# Appendix A. Width of a Siegert–Gamow state as outgoing flux over interior norm

## A.1 Premises and conventions

A particle of constant mass $m$ obeys the Schrödinger equation with a time-independent, spherically symmetric potential $V(r)$. Three premises are used.

**Potential.** $V(r)$ is real, bounded and piecewise continuous, and it vanishes for $r>R$, where $R>0$.

**State.** The state has zero angular momentum and the form

$$\Psi(r,t)=\frac{u(r)}{\sqrt{4\pi}\,r}\,e^{-iEt/\hbar},\qquad E=E_r-\frac{i\Gamma}{2}, \tag{A1}$$

with $E_r$ and $\Gamma$ real. The radial function $u$ is not identically zero, $u$ and $u'=du/dr$ are continuous, and

$$-\frac{\hbar^2}{2m}u''+Vu=Eu,\qquad u(0)=0. \tag{A2}$$

The condition at the origin keeps $\Psi$ finite there.

**Boundary condition.** At $r=R$ the function obeys the Siegert condition

$$u'(R)=ik\,u(R),\qquad E=\frac{\hbar^2k^2}{2m},\qquad k=k_r+ik_i\neq0, \tag{A3}$$

with $k_r$ and $k_i$ real. No sign is presupposed for $k_r$, $k_i$ or $\Gamma$. A solution with $\Gamma>0$ is called a decaying Siegert–Gamow state, and $\Gamma$ is its width.

Since $k^2=k_r^2-k_i^2+2ik_rk_i$, the real and imaginary parts of the energy give

$$E_r=\frac{\hbar^2}{2m}\left(k_r^2-k_i^2\right),\qquad \Gamma=-\frac{2\hbar^2}{m}\,k_rk_i. \tag{A4}$$

For $r>R$ the general solution of (A2) is $C_+e^{ikr}+C_-e^{-ikr}$. Inserting it into (A3) leaves $2ikC_-e^{-ikR}=0$, so $C_-=0$ and

$$u(r)=u(R)\,e^{ik(r-R)},\qquad r\ge R. \tag{A5}$$

The amplitude $u(R)$ is not zero. If it were, (A3) would give $u'(R)=0$ as well, and the uniqueness theorem for linear differential equations would make $u$ vanish everywhere. Because $u$ is continuous, the interior norm

$$N(R)=\int_0^R|u(r)|^2\,dr \tag{A6}$$

is therefore finite and strictly positive.

## A.2 The continuity equation

Multiply (A2) by $u^*$, multiply the complex conjugate of (A2) by $u$, and subtract the second equation from the first. The potential terms cancel because $V$ is real, and $E-E^*=-i\Gamma$, so

$$-\frac{\hbar^2}{2m}\left(u^*u''-u\,u^{*\prime\prime}\right)=-i\Gamma\,|u|^2 .$$

The bracket is the derivative of $u^*u'-u\,u^{*\prime}=2i\,\mathrm{Im}(u^*u')$, since the two terms $|u'|^2$ produced by the product rule cancel. Division by $-i$ gives

$$\Gamma\,|u|^2=\frac{\hbar^2}{m}\,\frac{d}{dr}\,\mathrm{Im}(u^*u'). \tag{A7}$$

To interpret (A7), define the probability per unit radius $P=4\pi r^2|\Psi|^2$ and the outward flux through a sphere $J=4\pi r^2(\hbar/m)\,\mathrm{Im}(\Psi^*\partial_r\Psi)$. The time factor in (A1) has squared modulus $e^{-\Gamma t/\hbar}$. Differentiating the factor $1/r$ adds the real term $-|u|^2/r$ to $u^*u'$, and this drops out of the imaginary part. Hence

$$P=|u|^2e^{-\Gamma t/\hbar},\qquad J=\frac{\hbar}{m}\,\mathrm{Im}(u^*u')\,e^{-\Gamma t/\hbar}. \tag{A8}$$

As $\partial_tP=-(\Gamma/\hbar)P$, equation (A7) multiplied by $e^{-\Gamma t/\hbar}/\hbar$ is the continuity equation $\partial_tP+\partial_rJ=0$.

## A.3 The width formula

Integrate (A7) from $0$ to $R$. The function $\mathrm{Im}(u^*u')$ is continuous, so steps of the potential contribute no boundary terms:

$$\Gamma\,N(R)=\frac{\hbar^2}{m}\Big[\mathrm{Im}(u^*u')\Big]_0^R .$$

The lower limit vanishes because $u(0)=0$. At the upper limit (A3) gives $u^*u'=ik\,|u(R)|^2$, and $\mathrm{Im}(ik)=k_r$. Dividing by $N(R)>0$ yields the result

$$\boxed{\;\Gamma=\frac{\hbar^2\,\mathrm{Re}\,k}{m}\;\frac{|u(R)|^2}{\displaystyle\int_0^R|u(r)|^2\,dr}\;} \tag{A9}$$

With the velocity $v=\hbar k_r/m$ it reads

$$\frac{\Gamma}{\hbar}=\frac{v\,|u(R)|^2}{N(R)}=\frac{J(R,t)}{\int_0^RP(r,t)\,dr}.$$

The decay rate is thus the flux leaving the sphere divided by the probability inside it. For $\Gamma>0$ that probability falls by a factor $e$ in the lifetime $\tau=\hbar/\Gamma$. Multiplying $u$ by a constant leaves the ratio unchanged, so no normalisation is needed. No expansion in $\Gamma$ was made: (A9) holds for broad and narrow states alike under the premises of Section A.1.

## A.4 Consequences

**Signs.** The ratio $|u(R)|^2/N(R)$ is positive, so by (A9) $\Gamma$ has the sign of $k_r$. If $k_r\neq0$, equate (A9) with the second relation in (A4) and cancel $\hbar^2k_r/m$:

$$k_i=-\frac{|u(R)|^2}{2N(R)}<0. \tag{A10}$$

Three cases follow.

- For $k_r>0$ the flux is outgoing and $\Gamma>0$. Conversely, $\Gamma>0$ implies $k_r>0$ and $k_i<0$, which places every decaying state in the fourth quadrant of the $k$ plane.
- For $k_r<0$ the flux is incoming and $\Gamma<0$. Complex conjugation of (A2) and (A3) maps a solution $(u,k,E)$ to a solution $(u^*,-k^*,E^*)$, so these states are the mirror images of the decaying ones.
- For $k_r=0$ the width vanishes and $E=-\hbar^2k_i^2/2m$ is real. By (A5) the state is square integrable, and hence bound, if $k_i>0$.

**Growth outside the potential.** For a decaying state, (A5) and (A10) give

$$|u(r)|=|u(R)|\,e^{|k_i|(r-R)},\qquad r\ge R. \tag{A11}$$

The function is not square integrable on the half-line, so its complex energy does not conflict with the real spectrum of the self-adjoint Hamiltonian. By (A4), $2|k_i|=\Gamma/(\hbar v)$, and the exterior density becomes

$$P(r,t)=|u(R)|^2\exp\left[-\frac{\Gamma}{\hbar}\left(t-\frac{r-R}{v}\right)\right]=P\!\left(R,\;t-\frac{r-R}{v}\right).$$

The density at $r$ equals the density at the surface at a time earlier by $(r-R)/v$, when the interior probability was larger. The growth in space and the decay in time are tied together by $v\tau=1/(2|k_i|)$.

**Independence of the radius.** By (A5) the Siegert condition also holds at any $R'>R$. For a decaying state, (A10) gives $N(R)=|u(R)|^2/(2|k_i|)$, and integration of the square of (A11) adds the exterior part:

$$N(R')=\frac{|u(R)|^2}{2|k_i|}+|u(R)|^2\,\frac{e^{2|k_i|(R'-R)}-1}{2|k_i|}=\frac{|u(R')|^2}{2|k_i|}. \tag{A12}$$

Flux and norm grow by the same factor, so (A9) gives the same width on every sphere that encloses the potential.

## A.5 A core behind a barrier shell

Consider an electron in a CdSe core of radius $a$, enclosed by a ZnS shell of thickness $d$ and surrounded by an unbounded CdSe region. The model has a single parabolic band with one assumed effective mass $m$ in all three regions, and $\Psi$ is the envelope function. The shell is a barrier of assumed height $V_0>0$, and $V=0$ in the core and outside. The premises of Section A.1 then hold with $R=a+d$.

Define $K=\sqrt{2mV_0}/\hbar$ and $q=\sqrt{K^2-k^2}$, with $\mathrm{Re}\,q>0$ for the states sought, which have $0<k_r<K$. The solution of (A2) is

$$u(r)=\begin{cases}\sin kr, & 0\le r\le a,\\ A\,e^{q(r-a)}+B\,e^{-q(r-a)}, & a\le r\le R.\end{cases} \tag{A13}$$

Continuity of $u$ and $u'$ at $r=a$ requires $A+B=\sin ka$ and $q(A-B)=k\cos ka$, so

$$A=\frac12\left(\sin ka+\frac kq\cos ka\right),\qquad B=\frac12\left(\sin ka-\frac kq\cos ka\right).$$

The Siegert condition becomes $(q-ik)Ae^{qd}=(q+ik)Be^{-qd}$, or

$$A=B\,\frac{q+ik}{q-ik}\,e^{-2qd}. \tag{A14}$$

This equation determines the complex $k$. Using it to eliminate $A$ from (A13) gives the surface amplitude

$$u(R)=\frac{2qB}{q-ik}\,e^{-qd}. \tag{A15}$$

**Closed core.** For $d\to\infty$ the condition (A14) reduces to $A=0$. For real $k$ between $0$ and $K$ one has $A=(K/2q)\sin[ka+\arcsin(k/K)]$, so the lowest level $k_0$ satisfies

$$k_0a+\arcsin(k_0/K)=\pi. \tag{A16}$$

The left side rises monotonically from $0$ to $Ka+\pi/2$ as $k_0$ goes from $0$ to $K$. A root with $q_0=\sqrt{K^2-k_0^2}>0$ therefore exists when $Ka>\pi/2$, which is assumed from here on. At this root $\sin k_0a=k_0/K$, $\cos k_0a=-q_0/K$ and $B=k_0/K$. With $d(k/q)/dk=K^2/q^3$, the slope of $A$ is

$$\left.\frac{dA}{dk}\right|_{k_0}=-\frac{K(1+q_0a)}{2q_0^2}\neq0 .$$

**Leading order in the shell's opacity factor.** Let $\varepsilon=e^{-2q_0d}$. The zero of $A$ is simple, and the right side of (A14) is analytic and tends to zero exponentially with $d$, uniformly near $k_0$. By Rouché's theorem one root of (A14) approaches $k_0$. Its distance from $k_0$ is exponentially small, so $(q-q_0)d\to0$ and $e^{-2qd}/\varepsilon\to1$. Linearising $A$ and evaluating the right side at $k_0$ gives

$$k-k_0\simeq-\frac{2k_0q_0^2\,(q_0+ik_0)^2}{K^4(1+q_0a)}\,\varepsilon, \tag{A17}$$

where $\simeq$ means that the ratio of the two sides tends to one as $d\to\infty$.

Formula (A9) gives the width in this limit from the real quantities $k_0$ and $q_0$. Equation (A15) yields $|u(R)|^2\simeq4k_0^2q_0^2\,\varepsilon/K^4$. Since $A$ is of order $\varepsilon$, the terms of the shell integral that contain $A$ are of order $\varepsilon$ and $\varepsilon d$ and vanish in the limit. The norm tends to

$$N_0=\int_0^a\sin^2k_0r\,dr+\frac{k_0^2}{2q_0K^2}=\frac a2+\frac{q_0}{2K^2}+\frac{k_0^2}{2q_0K^2}=\frac12\left(a+\frac1{q_0}\right).$$

Substitution into (A9) gives

$$\Gamma\simeq\Gamma_0=\frac{8\hbar^2k_0^3q_0^3}{mK^4(1+q_0a)}\,e^{-2q_0d}. \tag{A18}$$

The imaginary part of (A17) is $k_i\simeq-4k_0^2q_0^3\,\varepsilon/[K^4(1+q_0a)]$, and inserting it into (A4) reproduces (A18).

## A.6 Numerical illustration

Take a core radius $a$ = 2.0 nm and a shell thickness $d$ = 1.0 nm, so that $R$ = 3.0 nm. The assumed effective mass is 0.15 times the free-electron mass, and the assumed barrier height is $V_0$ = 1.0 eV. All values below belong to this model of the CdSe/ZnS/CdSe structure.

These parameters give $Ka$ = 3.97, which exceeds $\pi/2$. The root of (A16) is $k_0$ = 1.235 nm⁻¹, with $q_0$ = 1.553 nm⁻¹ and $\varepsilon$ = 0.0448. Equation (A14) is solved numerically by iteration, starting from $k_0$. The norm (A6) is then obtained by quadrature of (A13).

| Quantity | Value |
|---|---|
| $k_r$ | 1.2307 nm⁻¹ |
| $k_i$ | −0.016226 nm⁻¹ |
| $E_r$ from (A4) | 384.7 meV |
| $\lvert u(R)\rvert^2$ | 0.043231 |
| $N(R)$ | 1.3321 nm |
| $\Gamma$ from the complex energy, (A4) | 20.290 meV |
| $\Gamma$ from flux over norm, (A9) | 20.290 meV |
| $\Gamma_0$ from the leading-order form (A18) | 20.169 meV |

The widths from (A4) and (A9) agree, and the leading-order form gives $\Gamma_0/\Gamma$ = 0.9941. Moving the sphere to $R'$ = 30 nm multiplies both the flux and the norm by 2.40 and leaves the width at 20.290 meV, as (A12) requires.

The passage from the exact width (A9) to the leading-order form (A18) can be followed by varying the shell thickness $d$, as plotted here for fixed $a$ = 2.0 nm, $V_0$ = 1.0 eV and $m$ = 0.15 times the free-electron mass. The widths from flux over norm and from the complex energy coincide for broad and narrow states alike. They depart slightly from $\Gamma_0$ for the thinnest shells and approach its straight line as $d$ grows, falling by a factor $e$ for each additional $1/(2q_0)$ = 0.322 nm of shell.

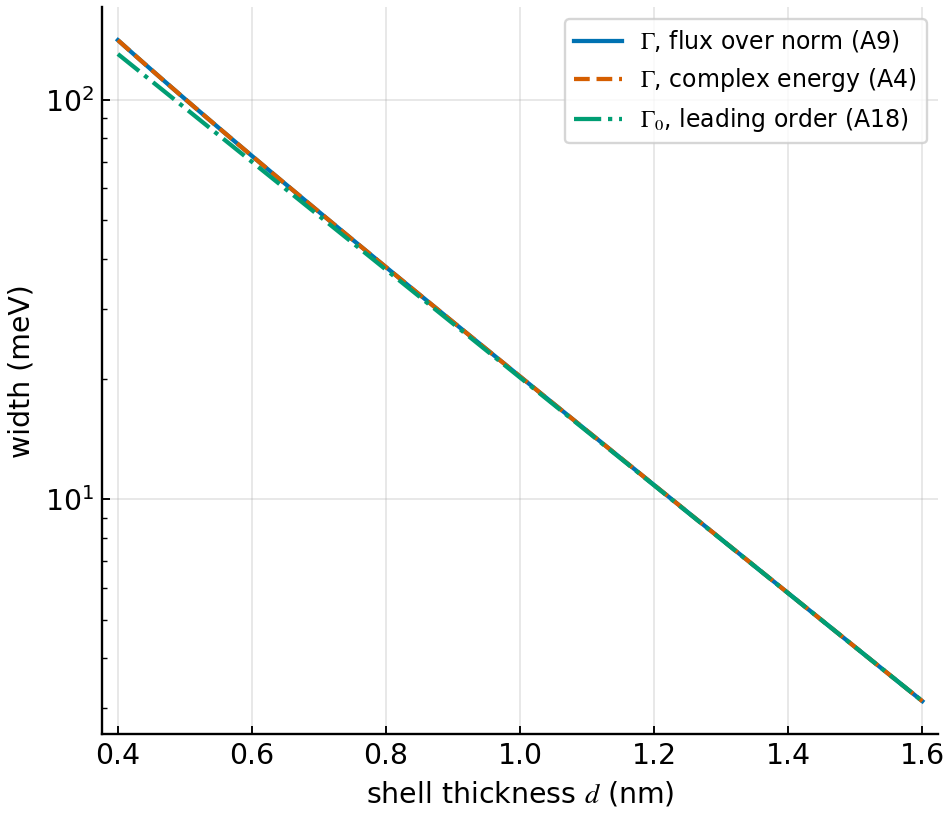

The electron leaves the core and shell with a lifetime $\tau$ = 32.4 fs and moves outward with $v$ = 9.50 × 10⁵ m/s. In the outer region the amplitude $|u|$ grows by a factor $e$ over $1/|k_i|$ = 61.6 nm, and the density does so over $v\tau$ = 30.8 nm.